\section*{Premises and conventions}

I consider a polycrystal that fills a bounded region $\Omega$ of volume $V$ with outward normal $n_i$. My aim is to enclose its macroscopic bulk and shear moduli using the three elastic constants of the grain crystal and no detail of the grain shapes. I use these premises.

\begin{enumerate}
\item Every grain is the same cubic crystal and differs from its neighbours in orientation alone. It responds linearly to small strain and is free of stress at zero strain.
\item The grains are perfectly bonded, so displacement and traction are continuous across each grain boundary. There are no body forces, and the body is in static equilibrium.
\item The orientations are random: weighted by volume, they are distributed uniformly over all rotations.
\item The macroscopic response is isotropic.
\end{enumerate}

Repeated indices are summed unless a sum sign is written. The strain is the tensor strain
\begin{equation}
\varepsilon_{ij}=\frac12\left(\partial_i u_j+\partial_j u_i\right),
\end{equation}
and the local law is $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$. For symmetric tensors I write $A:B=A_{ij}B_{ij}$, and $C:A$ for the tensor with components $C_{ijkl}A_{kl}$. Angle brackets are volume averages, $\langle f\rangle=V^{-1}\int_\Omega f\,dV$.

In the cube axes of a grain the law reads
\begin{equation}
\sigma_{11}=c_{11}\varepsilon_{11}+c_{12}(\varepsilon_{22}+\varepsilon_{33}),\qquad
\sigma_{23}=2c_{44}\varepsilon_{23},
\label{eq:cubic}
\end{equation}
together with the cyclic permutations of the indices. The factor 2 appears because $c_{44}$ multiplies the engineering shear strain $2\varepsilon_{23}$. I require $c_{11}+2c_{12}>0$, $c_{11}-c_{12}>0$ and $c_{44}>0$. The spectral form derived below shows that these conditions make the strain energy positive for every nonzero strain.

To define the macroscopic moduli I prescribe a constant symmetric tensor $E$ through the boundary displacement
\begin{equation}
u_i=E_{ij}x_j\quad\mbox{on }\partial\Omega .
\label{eq:bc}
\end{equation}
The average stress is linear in $E$, and I write it as $\langle\sigma\rangle=C^*:E$. By premise 4,
\begin{equation}
\langle\sigma\rangle=K^*\,(\mathrm{tr}\,E)\,I+2G^*E',\qquad
E'=E-\frac13(\mathrm{tr}\,E)\,I .
\label{eq:iso}
\end{equation}
This defines the effective bulk modulus $K^*$ and the effective shear modulus $G^*$.

\section*{Average strain and average energy}

I apply the divergence theorem in each grain and add the results. The contributions from grain boundaries cancel, because $u$ is continuous there and the two normals are opposite. What remains is the outer surface:
\begin{equation}
\int_\Omega\partial_j u_i\,dV=\oint u_i n_j\,dS
=E_{ik}\oint x_k n_j\,dS=E_{ik}V\delta_{kj}=VE_{ij}.
\end{equation}
The symmetric part gives $\langle\varepsilon\rangle=E$.

For the energy I use $\partial_j\sigma_{ij}=0$ and the symmetry of $\sigma$. Traction and displacement are both continuous, so the internal surfaces cancel again:
\begin{equation}
\int_\Omega\sigma_{ij}\varepsilon_{ij}\,dV
=\oint\sigma_{ij}n_j u_i\,dS
=E_{ik}\oint\sigma_{ij}n_j x_k\,dS
=E_{ik}\int_\Omega\sigma_{ik}\,dV .
\end{equation}
The last step is the divergence theorem once more, with $\partial_j(\sigma_{ij}x_k)=\sigma_{ik}$. Dividing by $V$, I obtain
\begin{equation}
\langle\varepsilon:C:\varepsilon\rangle=\langle\sigma\rangle:E=E:C^*:E .
\label{eq:energy}
\end{equation}
Both sides are twice the mean energy density. A bound on the stored energy is therefore a bound on the effective moduli.

\section*{Upper bound from a uniform strain}

I compare the true strain $\varepsilon$ with the uniform strain $E$ and set $d=E-\varepsilon$. Since $C$ is symmetric under exchange of its index pairs,
\begin{equation}
\langle E:C:E\rangle=\langle\varepsilon:C:\varepsilon\rangle
+2\langle\sigma:d\rangle+\langle d:C:d\rangle .
\label{eq:expand}
\end{equation}
The strain $d$ belongs to the displacement $v_i=E_{ij}x_j-u_i$, which vanishes on $\partial\Omega$ by (\ref{eq:bc}). Hence
\begin{equation}
\langle\sigma:d\rangle=\frac1V\oint\sigma_{ij}n_jv_i\,dS=0 .
\end{equation}
The last term of (\ref{eq:expand}) is nonnegative because the local energy is positive. With (\ref{eq:energy}) this gives the Voigt bound
\begin{equation}
E:C^*:E\le E:\langle C\rangle:E .
\label{eq:voigt}
\end{equation}

\section*{Lower bound from a uniform stress}

Let $S=C^{-1}$ be the local compliance on symmetric tensors, and let $T$ be any constant symmetric tensor. Positivity of the local energy, applied to the strain $\varepsilon-S:T$, gives
\begin{equation}
0\le(\varepsilon-S:T):C:(\varepsilon-S:T)
=\varepsilon:C:\varepsilon-2T:\varepsilon+T:S:T .
\end{equation}
I average this inequality and insert $\langle\varepsilon\rangle=E$ and (\ref{eq:energy}):
\begin{equation}
E:C^*:E\ge 2T:E-T:\langle S\rangle:T .
\label{eq:family}
\end{equation}
The right-hand side is a concave quadratic function of $T$. Its gradient $2E-2\langle S\rangle:T$ vanishes at $T=\langle S\rangle^{-1}:E$, which is therefore the maximum. Inserting it gives the Reuss bound
\begin{equation}
E:C^*:E\ge E:\langle S\rangle^{-1}:E .
\label{eq:reuss}
\end{equation}
Both bounds refer to the same boundary condition (\ref{eq:bc}), so they enclose the same $C^*$.

\section*{Spectral form of the cubic stiffness}

I now need $\langle C\rangle$ and $\langle S\rangle$. In the cube axes I split a symmetric tensor $A$ into three mutually orthogonal parts:
\begin{itemize}
\item $P_0A=\frac13(\mathrm{tr}\,A)I$, the hydrostatic part, in a space of dimension 1;
\item $P_1A$, the diagonal of $A$ minus $P_0A$, in a space of dimension 2;
\item $P_2A$, the off-diagonal part, in a space of dimension 3.
\end{itemize}
The law (\ref{eq:cubic}) multiplies each part by a number. For $A=I$ the factor is $c_{11}+2c_{12}$. For a diagonal tensor of zero trace, $A_{22}+A_{33}=-A_{11}$, so the factor is $c_{11}-c_{12}$. For an off-diagonal tensor it is $2c_{44}$. With
\begin{equation}
\kappa=\frac{c_{11}+2c_{12}}3,\qquad
\mu_1=\frac{c_{11}-c_{12}}2,\qquad \mu_2=c_{44},
\label{eq:mus}
\end{equation}
the stiffness and its inverse are
\begin{equation}
C=3\kappa P_0+2\mu_1P_1+2\mu_2P_2,\qquad
S=\frac{P_0}{3\kappa}+\frac{P_1}{2\mu_1}+\frac{P_2}{2\mu_2}.
\label{eq:spectral}
\end{equation}
All three factors are positive under the stated conditions on the constants, which proves the positivity of the energy used above.

\section*{Average over orientations}

In a grain whose cube axes are turned by the rotation $Q$, the projectors become
\begin{equation}
P_a^Q A=Q\,P_a(Q^{T}AQ)\,Q^{T}.
\end{equation}
The trace of a tensor does not change under rotation, so $P_0^Q=P_0$. For $a=1,2$ I need the average $\langle P_a\rangle$ over uniformly distributed $Q$. Turning all grains by a further common rotation leaves the uniform distribution unchanged. Hence $\langle P_a\rangle$ commutes with every rotation. A linear map of symmetric tensors onto symmetric tensors with this property multiplies the hydrostatic part by one number and the deviatoric part by another:
\begin{equation}
\langle P_a\rangle=\alpha_aP_0+\beta_aD,\qquad D=P_1+P_2 .
\end{equation}

Since $P_a^QI=0$ for each $Q$, I have $\alpha_a=0$. To find $\beta_a$ I take the trace of the maps on the six-dimensional space of symmetric tensors. A rotation does not change the trace of a projector, which equals the dimension of its image. The trace of $D$ is 5. Therefore $5\beta_1=2$ and $5\beta_2=3$, and
\begin{equation}
\langle P_1\rangle=\frac25D,\qquad \langle P_2\rangle=\frac35D .
\label{eq:weights}
\end{equation}

I confirm these weights by a direct integral. Let $N_{ij}=n_in_j$, where in this paragraph $n$ is a unit vector fixed in the sample. Seen from the cube axes of the grains, $n$ is distributed uniformly over the sphere. Its component along a cube axis is then uniform on $[-1,1]$, so $\langle n_i^4\rangle=1/5$ for each $i$. The squared lengths of the two deviatoric parts of $N$ have the averages
\begin{equation}
\left\langle\sum_i n_i^4-\frac13\right\rangle=\frac35-\frac13=\frac25\cdot\frac23,\qquad
\left\langle2\sum_{i<j}n_i^2n_j^2\right\rangle
=1-\left\langle\sum_i n_i^4\right\rangle=\frac25 .
\end{equation}
The second relation uses $(\sum_i n_i^2)^2=1$. The full deviatoric part of $N$ has squared length $1-1/3=2/3$. Dividing by it gives $2/5$ and $3/5$, in agreement with (\ref{eq:weights}).

\section*{The bulk and shear moduli}

From (\ref{eq:spectral}) and (\ref{eq:weights}) I read off
\begin{equation}
\langle C\rangle=3\kappa P_0+2G_VD,\qquad
\langle S\rangle=\frac{P_0}{3\kappa}+\frac{D}{2G_R},
\end{equation}
with
\begin{equation}
G_V=\frac{2\mu_1+3\mu_2}5,\qquad
\frac1{G_R}=\frac15\left(\frac2{\mu_1}+\frac3{\mu_2}\right).
\label{eq:means}
\end{equation}
The Voigt modulus is the weighted arithmetic mean of the two crystal shear moduli, and the Reuss modulus is their weighted harmonic mean.

For $E=eI$, both (\ref{eq:voigt}) and (\ref{eq:reuss}) have the right-hand side $\kappa(\mathrm{tr}\,E)^2$, while (\ref{eq:iso}) gives $E:C^*:E=K^*(\mathrm{tr}\,E)^2$. The bounds coincide, so
\begin{equation}
K^*=\frac{c_{11}+2c_{12}}3 .
\label{eq:K}
\end{equation}
The equality also follows without averaging. Under the uniform strain $E=eI$ each grain carries the stress $\kappa(\mathrm{tr}\,E)I$, whatever its orientation. This stress is uniform, so it satisfies equilibrium and traction continuity, and the uniform strain is the true solution.

For a nonzero $E$ with zero trace, (\ref{eq:iso}) gives $E:C^*:E=2G^*E:E$. The two bounds have the right-hand sides $2G_VE:E$ and $2G_RE:E$. Dividing by $2E:E$ and inserting (\ref{eq:mus}) into (\ref{eq:means}), I find
\begin{equation}
\frac{5c_{44}(c_{11}-c_{12})}{4c_{44}+3(c_{11}-c_{12})}
\le G^*\le\frac{c_{11}-c_{12}+3c_{44}}5 .
\label{eq:G}
\end{equation}

The width of this interval follows by placing both ends over a common denominator:
\begin{equation}
G_V-G_R=\frac{3(c_{11}-c_{12}-2c_{44})^2}
{5\left[4c_{44}+3(c_{11}-c_{12})\right]} .
\label{eq:gap}
\end{equation}
It is zero exactly when $c_{11}-c_{12}=2c_{44}$, which is the condition $\mu_1=\mu_2$ for an elastically isotropic crystal.

The two bounds touch at $\mu_2/\mu_1=1$ and separate on both sides of it, the Voigt bound following a straight line and the Reuss bound bending away below. Plotted are $G_V/\mu_1$ and $G_R/\mu_1$ from (\ref{eq:means}) against $\mu_2/\mu_1$; in this scaling no other parameter enters.

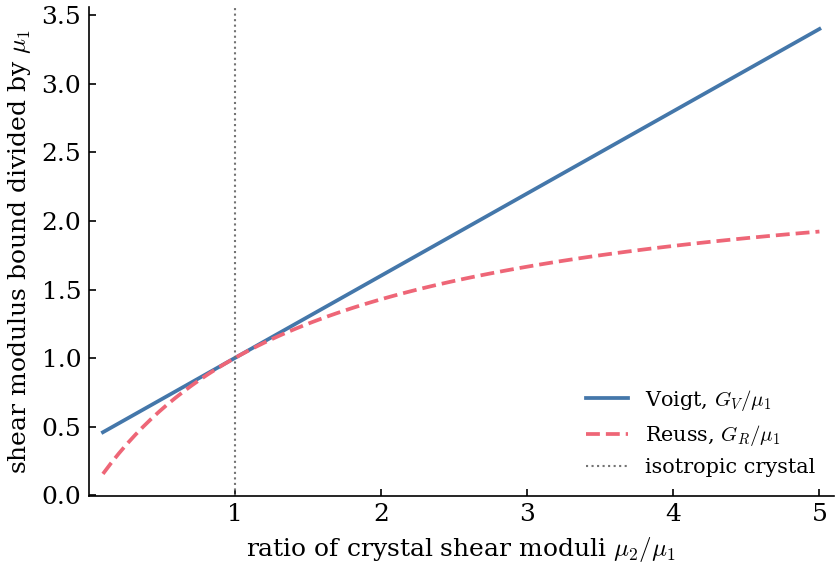

\section*{Illustration: equal biaxial strain in aluminium pad metal}

I model the pad metal as a random polycrystal of fcc aluminium that satisfies the four premises. The compiled room-temperature constants listed by Blaschke are $c_{11}=$ 106.75 GPa, $c_{12}=$ 60.41 GPa and $c_{44}=$ 28.34 GPa. Equation (\ref{eq:K}) gives $K^*=$ 75.86 GPa. The bounds (\ref{eq:G}) are $G_R=$ 26.02 GPa and $G_V=$ 26.27 GPa. Their difference is 0.98\% of $G_R$.

To turn these moduli into a pad stress, I replace the pad by a homogeneous isotropic film with moduli $K^*$ and $G^*$. I prescribe the elastic in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=e$, no shear strain, and a stress-free top surface, with uniform fields through the thickness. Then $\sigma_{zz}=0$ throughout, and (\ref{eq:iso}) applied to the homogeneous film gives
\begin{equation}
0=\left(K^*-\frac23G^*\right)(2e+\varepsilon_{zz})+2G^*\varepsilon_{zz},
\qquad
\varepsilon_{zz}=-\frac{2\left(K^*-\frac23G^*\right)}{K^*+\frac43G^*}\,e .
\end{equation}
The volume strain is therefore
\begin{equation}
2e+\varepsilon_{zz}=\frac{4G^*}{K^*+\frac43G^*}\,e .
\end{equation}
Inserting it into the in-plane component of the same law, I obtain
\begin{equation}
\sigma_{xx}=\left(K^*-\frac23G^*\right)\frac{4G^*e}{K^*+\frac43G^*}+2G^*e
=\frac{6G^*K^*}{K^*+\frac43G^*}\,e .
\label{eq:biax}
\end{equation}
At fixed $K^*$ the derivative of the prefactor with respect to $G^*$ is
\begin{equation}
\frac{\partial}{\partial G^*}\,\frac{6G^*K^*}{K^*+\frac43G^*}
=6\left(\frac{K^*}{K^*+\frac43G^*}\right)^2>0 .
\end{equation}
For $e>0$ the stress thus increases with $G^*$, and the two ends of (\ref{eq:G}) give the two ends of the stress interval.

For a prescribed tensile strain $e=$ 0.05\%, the biaxial stress in the model pad lies between 53.56 MPa and 53.92 MPa.